\section*{Polaritonic linear response with the mean-field photon kernel}

The dipole moment of a group of electrons drives a cavity mode, and the electric field of the mode acts back on the electrons. The normal modes of this coupled system are called polaritons. Those that carry a dipole moment appear as poles of the polarizability, the induced dipole moment per unit applied field.

\paragraph{Premises and conventions.}
SI units are used. There are $N$ nonrelativistic electrons of charge $-e$ and mass $m$ in a uniform background of frequency-independent permittivity $\epsilon$. Their Hamiltonian $H_e$ contains the kinetic energy, a static local confining potential and the Coulomb repulsion. It has a nondegenerate ground state and discrete excitation frequencies $\Omega_j>0$ with no finite accumulation point.

One lossless mode of angular frequency $\omega_c>0$ is retained. It is polarized along $z$, and its field is uniform over the electrons (the dipole approximation). The coupling vector is $\boldsymbol\lambda=\lambda\hat{\mathbf z}$ with $\lambda^2=1/(\epsilon V)$, which defines the effective mode volume $V$. The model Hamiltonian, in the length gauge, is
\begin{equation}
H=H_e+\frac{p^2}{2}+\frac12\left(\omega_c q-\lambda D\right)^2-D\,E(t),
\qquad D=-e\sum_{i=1}^{N}z_i .
\label{eq:H}
\end{equation}
Here $q$ and $p$ are the coordinate and momentum of the mode, with $[q,p]=i\hbar$, and $D$ is the electronic dipole moment along $z$. Expanding the square gives the potential energy of the mode, the bilinear coupling $-\omega_c\lambda qD$ and the dipole self-energy $\lambda^2D^2/2$.

The weak probe field $E(t)$ points along $z$ and couples to the electrons, with no direct drive of the mode. A prefix $\delta$ marks the first-order change of an expectation value, and all such changes vary as $e^{-i\omega t}$. The polarizability is $\alpha(\omega)=\delta D/E$. Its value without the mode, with the Coulomb repulsion included, is $\alpha_0(\omega)$. Where a factor in a formula is singular, the formula is read as a limit.

\subsection*{Problem 1: The mode and its mean field}

Find the equation of motion of the mode and the field that it exerts on the electrons. Show that the mean-field ground state is the ground state of $H_e$.

\paragraph{Solution.}
The Heisenberg equations are $\dot q=p$ and $\dot p=-\omega_c(\omega_c q-\lambda D)$. Together they describe an oscillator driven by the dipole moment:
\begin{equation}
\ddot q+\omega_c^2q=\omega_c\lambda D .
\label{eq:mode}
\end{equation}
The squared term in Eq.~\eqref{eq:H} depends on each $z_i$ through $D$. Differentiating it gives a force $-e\hat E_c$ along $z$ on each electron, with the field operator
\begin{equation}
\hat E_c=\lambda\left(\omega_c q-\lambda D\right).
\label{eq:field}
\end{equation}
The mean-field approximation replaces $\hat E_c$ by its expectation value $E_c$ in the dynamics of the electrons. The replacement is made in both terms, the one from the bilinear coupling and the one from the self-energy. Each electron then has the additional potential energy
\begin{equation}
v_c(\mathbf r)=e\,z\,E_c .
\label{eq:vc}
\end{equation}
In a stationary state $\langle\ddot q\rangle=0$, so Eq.~\eqref{eq:mode} gives $\omega_c\langle q\rangle=\lambda\langle D\rangle$ and hence $E_c=0$. The electrons are then governed by $H_e$ alone. The mean-field ground state is therefore that of $H_e$, with or without a permanent dipole moment.

\subsection*{Problem 2: Eliminating the mode}

Express the change of $v_c$ through the change $\delta n$ of the electron density, in the form
\begin{equation}
\delta v_c(\mathbf r,\omega)=\int f(\mathbf r,\mathbf r',\omega)\,\delta n(\mathbf r',\omega)\,d^3r' ,
\label{eq:def}
\end{equation}
and find the photon kernel $f$.

\paragraph{Solution.}
At frequency $\omega$, Eq.~\eqref{eq:mode} gives $\delta q=\omega_c\lambda\,\delta D/(\omega_c^2-\omega^2)$. Inserting this into Eq.~\eqref{eq:field} yields
\begin{equation}
\delta E_c=\lambda^2\left[\frac{\omega_c^2}{\omega_c^2-\omega^2}-1\right]\delta D
=-\lambda^2K(\omega)\,\delta D,
\qquad K(\omega)=\frac{\omega^2}{\omega^2-\omega_c^2}.
\label{eq:K}
\end{equation}
The first term in the bracket comes from the motion of the mode, and the $-1$ comes from the self-energy. The induced dipole moment is $\delta D=-e\int z'\,\delta n(\mathbf r')\,d^3r'$. Its minus sign cancels the one in Eq.~\eqref{eq:K} when both are put into Eq.~\eqref{eq:vc}. With $\lambda z=\boldsymbol\lambda\cdot\mathbf r$ the result is
\begin{equation}
f(\mathbf r,\mathbf r',\omega)=e^2\,(\boldsymbol\lambda\cdot\mathbf r)(\boldsymbol\lambda\cdot\mathbf r')\,
\frac{\omega^2}{\omega^2-\omega_c^2}.
\label{eq:kernel}
\end{equation}
The mode has been replaced by a frequency-dependent interaction between density changes. For $0<\omega<\omega_c$ the factor $K$ is negative, and the returned field points along the induced dipole moment. For $\omega>\omega_c$ it points against it.

\subsection*{Problem 3: The polarizability in the cavity}

Let $\chi_0(\mathbf r,\mathbf r',\omega)$ be the density response of the interacting electrons without the mode, that is, the density change at $\mathbf r$ per unit potential energy applied at $\mathbf r'$. Find $\alpha$ in terms of $\alpha_0$.

\paragraph{Solution.}
By Problem 1 the ground state is unchanged, so the electrons respond with the same $\chi_0$. They respond to the sum of the probe potential $ezE$ and the potential of the mode:
\begin{equation}
\delta n(\mathbf r)=\int\chi_0(\mathbf r,\mathbf r',\omega)
\left[e\,z'E+\delta v_c(\mathbf r')\right]d^3r' .
\label{eq:dyson}
\end{equation}
Multiplying by $-ez$ and integrating gives the dipole moment. Without the mode this identifies
\begin{equation}
\alpha_0(\omega)=-e^2\iint z\,\chi_0(\mathbf r,\mathbf r',\omega)\,z'\,d^3r\,d^3r' .
\end{equation}
The kernel \eqref{eq:kernel} is a function of $\mathbf r$ times a function of $\mathbf r'$. As a result $\delta v_c$ has the same linear shape as the probe potential, and the bracket in Eq.~\eqref{eq:dyson} equals $ez'(E-\lambda^2K\,\delta D)$. The integral equation reduces to the scalar equation
\begin{equation}
\delta D=\alpha_0\left(E-\lambda^2K\,\delta D\right).
\label{eq:scalar}
\end{equation}
Solving for $\delta D/E$ gives the polarizability along $\boldsymbol\lambda$:
\begin{equation}
\alpha(\omega)=\frac{\alpha_0(\omega)}
{1+\lambda^2\alpha_0(\omega)\,\dfrac{\omega^2}{\omega^2-\omega_c^2}},
\qquad\text{or}\qquad
\frac1\alpha=\frac1{\alpha_0}+\lambda^2K .
\label{eq:alpha}
\end{equation}
The product $\lambda^2\alpha_0=\alpha_0/(\epsilon V)$ is dimensionless. At the mean-field level the response in the cavity is thus fixed by the function $\alpha_0(\omega)$ and by the two mode parameters $\omega_c$ and $\lambda$.

\subsection*{Problem 4: Zero frequency and the cavity frequency}

(a) Find $\alpha(0)$. (b) Find $\alpha$ near $\omega_c$ for $\lambda\neq0$ and $\alpha_0(\omega_c)\neq0$, allowing $\alpha_0$ to have a pole there. (c) For electrons without a permanent dipole moment, find the static polarizability that results if the self-energy is omitted from Eq.~\eqref{eq:H}.

\paragraph{Solution.}
(a) At zero frequency the two terms in the bracket of Eq.~\eqref{eq:K} cancel. Thus $K(0)=0$ and
\begin{equation}
\alpha(0)=\alpha_0(0)
\label{eq:static}
\end{equation}
for any $\lambda$, within the mean-field approximation.

(b) Near $\omega_c$ the leading term of $K$ is $\omega_c/[2(\omega-\omega_c)]$, while $1/\alpha_0$ stays bounded. The second form of Eq.~\eqref{eq:alpha} then gives
\begin{equation}
\alpha(\omega_c)=0,\qquad
\left.\frac{d\alpha}{d\omega}\right|_{\omega_c}=\frac{2}{\lambda^2\omega_c}.
\label{eq:zero}
\end{equation}
Both the position of this zero and the slope there are set by the mode parameters. The field returned by the mode is $\delta E_c=-\lambda^2K\alpha E$, and $\lambda^2K\alpha\to1$ as $\omega\to\omega_c$. Hence $\delta E_c\to-E$: the mode oscillates with the amplitude that cancels the probe field at the electrons.

(c) Without the self-energy, the $-1$ in the bracket of Eq.~\eqref{eq:K} is missing. The factor $K$ becomes $\omega_c^2/(\omega^2-\omega_c^2)$, which equals $-1$ at zero frequency. The static polarizability would be
\begin{equation}
\tilde\alpha(0)=\frac{\alpha_0(0)}{1-\lambda^2\alpha_0(0)},
\label{eq:noself}
\end{equation}
which diverges at $\lambda^2\alpha_0(0)=1$. The self-energy is therefore needed for Eq.~\eqref{eq:static}.

\subsection*{Problem 5: The sum rule over polaritons}

First-order perturbation theory gives the polarizability without the mode as
\begin{equation}
\alpha_0(\omega)=\frac{e^2}{m}\sum_j\frac{s_j}{\Omega_j^2-\omega^2},
\qquad s_j=\frac{2m\Omega_j}{\hbar}\left|\langle j|Z|0\rangle\right|^2,
\label{eq:bare}
\end{equation}
where $Z=\sum_i z_i$ and the $s_j$ are the oscillator strengths. Show that they add up to $N$. Then show that $\alpha$ has the same form, with real frequencies and non-negative strengths that again add up to $N$.

\paragraph{Solution.}
The potential energy commutes with $Z$, and the kinetic energy gives $[Z,[H_e,Z]]=N\hbar^2/m$. Inserting a complete set of states into the ground-state expectation value of this double commutator gives $2\sum_j\hbar\Omega_j|\langle j|Z|0\rangle|^2$. Equating the two yields the Thomas--Reiche--Kuhn sum rule, $\sum_js_j=N$.

For the coupled system, define $u_j=e\sqrt{s_j/m}$ and assign to each transition an amplitude $x_j$ that obeys
\begin{equation}
(\Omega_j^2-\omega^2)\,x_j=u_j\,(E+\delta E_c),\qquad \delta D=\sum_ju_jx_j .
\end{equation}
These equations reproduce Eq.~\eqref{eq:scalar} with the $\alpha_0$ of Eq.~\eqref{eq:bare}. Now keep $\delta q$ as an unknown, and form the column vectors $y=(x,\delta q)$ and $U=(u,0)$. With Eqs.~\eqref{eq:mode} and \eqref{eq:field}, the equations become $(M-\omega^2)y=UE$ and $\delta D=U^{T}y$, where
\begin{equation}
M=\begin{pmatrix}
\mathrm{diag}(\Omega_j^2)+\lambda^2uu^{T} & -\lambda\omega_c\,u\\
-\lambda\omega_c\,u^{T} & \omega_c^2
\end{pmatrix}.
\label{eq:M}
\end{equation}
This matrix is real and symmetric. Since $u^Tu=Ne^2/m$ is finite, the coupling is a bounded perturbation of finite rank added to a diagonal matrix. The spectrum therefore stays discrete, with a complete set of real orthonormal eigenvectors $w_k$. For any real nonzero $y$,
\begin{equation}
y^{T}My=\sum_j\Omega_j^2x_j^2+\left(\omega_c\,\delta q-\lambda u^{T}x\right)^2>0 .
\end{equation}
The eigenvalues $\omega_k^2$ are thus positive, and the polariton frequencies $\omega_k$ are real at any coupling strength. Expanding $y$ in the eigenvectors gives
\begin{equation}
\alpha(\omega)=\frac{e^2}{m}\sum_k\frac{S_k}{\omega_k^2-\omega^2},
\qquad S_k=\frac{m}{e^2}\left(U^{T}w_k\right)^2\ge0 .
\label{eq:poles}
\end{equation}
Completeness gives $\sum_k(U^Tw_k)^2=U^TU=Ne^2/m$. Together with Eq.~\eqref{eq:static} this yields two sum rules:
\begin{equation}
\sum_kS_k=N,\qquad
\sum_k\frac{S_k}{\omega_k^2}=\sum_j\frac{s_j}{\Omega_j^2}.
\label{eq:sums}
\end{equation}
The mode adds one degree of freedom but no oscillator strength, because its entry in $U$ is zero.

\subsection*{Problem 6: The plasmon of a jellium sphere}

In the jellium model the positive ions are replaced by a uniform charge density $en_b$. Take a neutral sphere of radius $R$, so that $N=4\pi R^3n_b/3$. As a further premise, continue the potential found inside the sphere to all radii. Find $\alpha_0$, and show that in this model Eq.~\eqref{eq:alpha} follows without the mean-field approximation.

\paragraph{Solution.}
By Gauss's law the background produces the radial field $en_br/(3\epsilon)$ inside the sphere. Up to a constant, an electron has the potential energy $m\omega_0^2r^2/2$, with
\begin{equation}
\omega_0^2=\frac{n_be^2}{3\epsilon m}=\frac{Ne^2}{4\pi\epsilon mR^3}.
\label{eq:w0}
\end{equation}
Add the Heisenberg equations of motion of all the $z_i$. The Coulomb forces between the electrons cancel in pairs, and multiplication by $-e$ leaves
\begin{equation}
\ddot D+\omega_0^2D=\frac{Ne^2}{m}\left(E+\hat E_c\right).
\label{eq:D}
\end{equation}
Without the mode this gives
\begin{equation}
\alpha_0(\omega)=\frac{Ne^2/m}{\omega_0^2-\omega^2},\qquad \alpha_0(0)=4\pi\epsilon R^3 .
\label{eq:jell}
\end{equation}
A single transition carries the whole strength $N$. It is the dipole plasmon, a rigid oscillation of the electron cloud against the background.

Equations~\eqref{eq:mode}, \eqref{eq:field} and \eqref{eq:D} are linear in the operators $q$ and $D$. Their expectation values form a closed set, with no product of operators to be approximated, and this set gives Eq.~\eqref{eq:scalar}. For parabolic confinement, Eq.~\eqref{eq:alpha} is therefore the response of the full Hamiltonian \eqref{eq:H}.

\subsection*{Problem 7: The two plasmon polaritons}

Find the polariton frequencies and strengths of the jellium sphere, and specialize them to resonance, $\omega_c=\omega_0$.

\paragraph{Solution.}
Define the coupling frequency $G>0$ by
\begin{equation}
G^2=\frac{\lambda^2Ne^2}{m}=\frac{Ne^2}{\epsilon mV},
\qquad \frac{G^2}{\omega_0^2}=\lambda^2\alpha_0(0)=\frac{4\pi R^3}{V}.
\label{eq:G}
\end{equation}
Inserting Eq.~\eqref{eq:jell} into Eq.~\eqref{eq:alpha} and clearing fractions gives
\begin{equation}
\alpha(\omega)=\frac{Ne^2}{m}\,
\frac{\omega_c^2-\omega^2}{(\omega_0^2-\omega^2)(\omega_c^2-\omega^2)-G^2\omega^2}.
\label{eq:two}
\end{equation}
The denominator is a quadratic in $\omega^2$. Its roots $\omega_\pm^2$ have the sum $\omega_0^2+\omega_c^2+G^2$ and the product $\omega_0^2\omega_c^2$. It follows that $(\omega_+\pm\omega_-)^2=(\omega_0\pm\omega_c)^2+G^2$, and the upper and lower polaritons lie at
\begin{equation}
\omega_\pm=\frac12\left[\sqrt{(\omega_0+\omega_c)^2+G^2}\pm\sqrt{(\omega_0-\omega_c)^2+G^2}\right].
\label{eq:wpm}
\end{equation}
Partial fractions bring Eq.~\eqref{eq:two} into the form \eqref{eq:poles}, with
\begin{equation}
S_+=N\,\frac{\omega_+^2-\omega_c^2}{\omega_+^2-\omega_-^2},\qquad
S_-=N\,\frac{\omega_c^2-\omega_-^2}{\omega_+^2-\omega_-^2}.
\label{eq:Spm}
\end{equation}
The denominator of Eq.~\eqref{eq:two} is negative at $\omega_c$, so $\omega_-<\omega_c<\omega_+$. The zero of $\alpha$ lies between the two poles, and both strengths are positive. Their sum is $N$, and their difference is
\begin{equation}
S_+-S_-=N\,\frac{\omega_0^2+G^2-\omega_c^2}{\omega_+^2-\omega_-^2}.
\label{eq:diff}
\end{equation}
When $\omega_c$ is tuned at fixed $G$, the splitting $\omega_+-\omega_-$ is smallest at resonance. There $\omega_c^2=\omega_+\omega_-$, and
\begin{equation}
\omega_\pm=\sqrt{\omega_0^2+\frac{G^2}{4}}\pm\frac G2,\qquad
S_\pm=N\,\frac{\omega_\pm}{\omega_++\omega_-}.
\label{eq:res}
\end{equation}
The resonant splitting equals $G$, and the upper polariton has the larger strength.

\subsection*{Problem 8: Tuning a doped semiconductor sphere}

A model semiconductor has one isotropic parabolic band with an assumed effective mass of $0.2\,m_e$, where $m_e$ is the free-electron mass, and an assumed relative permittivity of 12. A spherical region in it contains 8 ionized donors and their electrons, and is treated as in Problem 6. The mode has an assumed photon energy of 50 meV and an assumed volume equal to that of a cube of side 100 nm. Find the donor density that brings the plasmon into resonance, the radius of the sphere, and the polariton energies and strengths.

\paragraph{Solution.}
Setting $\omega_0=\omega_c$ in Eq.~\eqref{eq:w0} gives
\begin{equation}
n_b=\frac{3\epsilon m\omega_c^2}{e^2}=1.31 \times 10^{19}\ \mathrm{cm^{-3}} .
\end{equation}
Neutrality then fixes $R=[3N/(4\pi n_b)]^{1/3}=5.27$ nm. Equation~\eqref{eq:G} gives the splitting $\hbar G=2.14$ meV. By Eq.~\eqref{eq:res}, the polaritons of this model lie at 48.94 meV and 51.08 meV, with the strengths $S_-=3.914$ and $S_+=4.086$.

The donor density sets the plasmon frequency, while the ratio $N/V$ sets the splitting. By Eq.~\eqref{eq:G}, doubling the resonant splitting at fixed $\epsilon$ and $m$ requires four times the ratio $N/V$.

\subsection*{Problem 9: The plasmon of a jellium Na$_8$ cluster}

Model Na$_8$ as the sphere of Problem 6 with one electron per atom, so that $N=8$, with $m=m_e$ and the vacuum permittivity $\epsilon=\epsilon_0$. The Wigner--Seitz radius $r_s$, defined by $4\pi r_s^3n_b/3=1$, has the assumed value of 4 Bohr radii. The assumed mode volume is 100 nm$^3$. All results below belong to this model.

(a) Find the plasmon energy, the static polarizability and the coupling. (b) Find the polaritons for $\omega_c/\omega_0=0.8$, $1$ and $1.2$. (c) At resonance, evaluate the static polarizability from the polaritons and the response at the bare plasmon frequency.

\paragraph{Solution.}
(a) The radius is $R=r_sN^{1/3}=0.423$ nm. Equations~\eqref{eq:w0} and \eqref{eq:jell} give
\begin{equation}
\hbar\omega_0=3.401\ \mathrm{eV},\qquad
\frac{\alpha_0(0)}{4\pi\epsilon_0}=R^3=75.87\ \text{\AA}^3 .
\end{equation}
From Eq.~\eqref{eq:G}, $G/\omega_0=0.0976$, and the resonant splitting is $\hbar G=0.332$ eV.

(b) Equations~\eqref{eq:wpm} and \eqref{eq:Spm} give the following energies and strengths.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$\omega_c/\omega_0$ & $\hbar\omega_c$ (eV) & $\hbar\omega_-$ (eV) & $\hbar\omega_+$ (eV) & $S_-$ & $S_+$ & $S_-+S_+$\\
\hline
0.8 & 2.721 & 2.687 & 3.444 & 0.316 & 7.684 & 8.000\\
1 & 3.401 & 3.239 & 3.572 & 3.805 & 4.195 & 8.000\\
1.2 & 4.082 & 3.367 & 4.124 & 7.513 & 0.487 & 8.000\\
\hline
\end{tabular}
\end{center}

In the first row the upper polariton carries most of the strength, and in the last row the lower one does. By Eq.~\eqref{eq:diff} the two shares are equal at $\hbar\omega_c=\hbar\sqrt{\omega_0^2+G^2}=3.418$ eV. In each row the strengths add up to the electron number, as Eq.~\eqref{eq:sums} requires.

Compared with the uncoupled energies $\hbar\omega_0$ and $\hbar\omega_c$, which cross at resonance, the polariton energies of Eq.~\eqref{eq:wpm} are pushed apart and never meet. The figure shows this for the Na$_8$ model as the mode is tuned at fixed $\hbar\omega_0=3.401$ eV and $\hbar G=0.332$ eV. The two branches come closest at resonance, where their separation is $\hbar G$, and on either side the branch that approaches the plasmon line is the one with most of the strength.

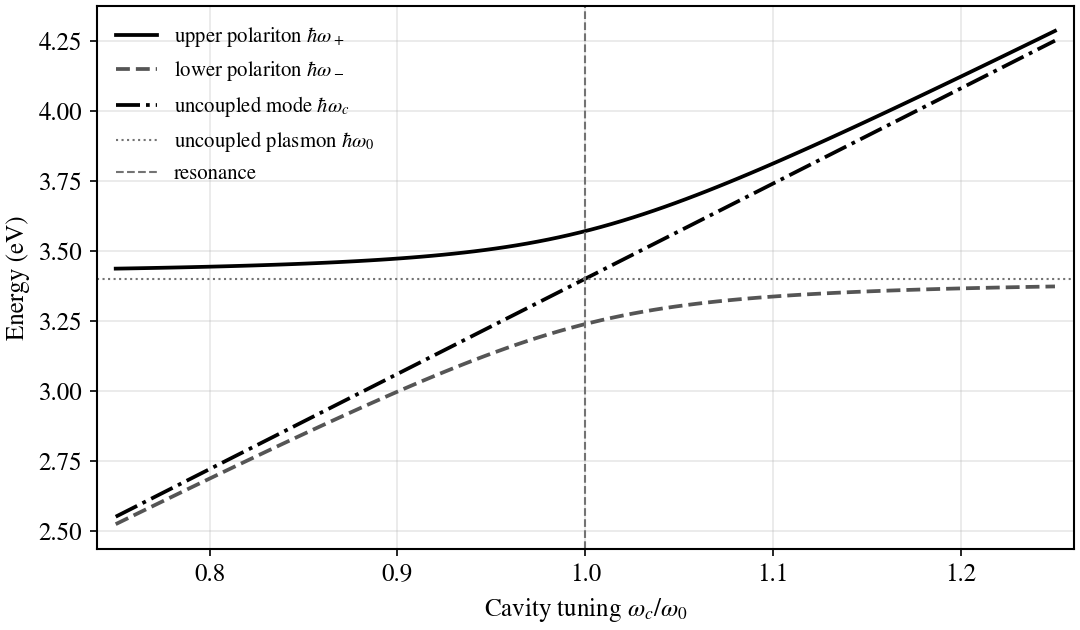

(c) At resonance, the lower and upper polaritons contribute to the static value of Eq.~\eqref{eq:poles} as
\begin{equation}
\frac{\alpha(0)}{4\pi\epsilon_0}
=\frac{e^2}{4\pi\epsilon_0m_e}\left(\frac{S_-}{\omega_-^2}+\frac{S_+}{\omega_+^2}\right)
=\left(39.79+36.09\right)\text{\AA}^3
=75.87\ \text{\AA}^3 .
\end{equation}
This equals $R^3$, the value without the mode. Omitting the self-energy would raise it by 0.96\%, according to Eq.~\eqref{eq:noself}.

At $\hbar\omega=3.401$ eV the free cluster has its plasmon pole. In the resonant cavity this frequency is $\omega_c$, so by Eq.~\eqref{eq:zero} the polarizability along $\boldsymbol\lambda$ vanishes there. The plasmon pole is replaced by two poles at 3.239 eV and 3.572 eV, which together carry the oscillator strength of all 8 electrons and the unchanged static polarizability.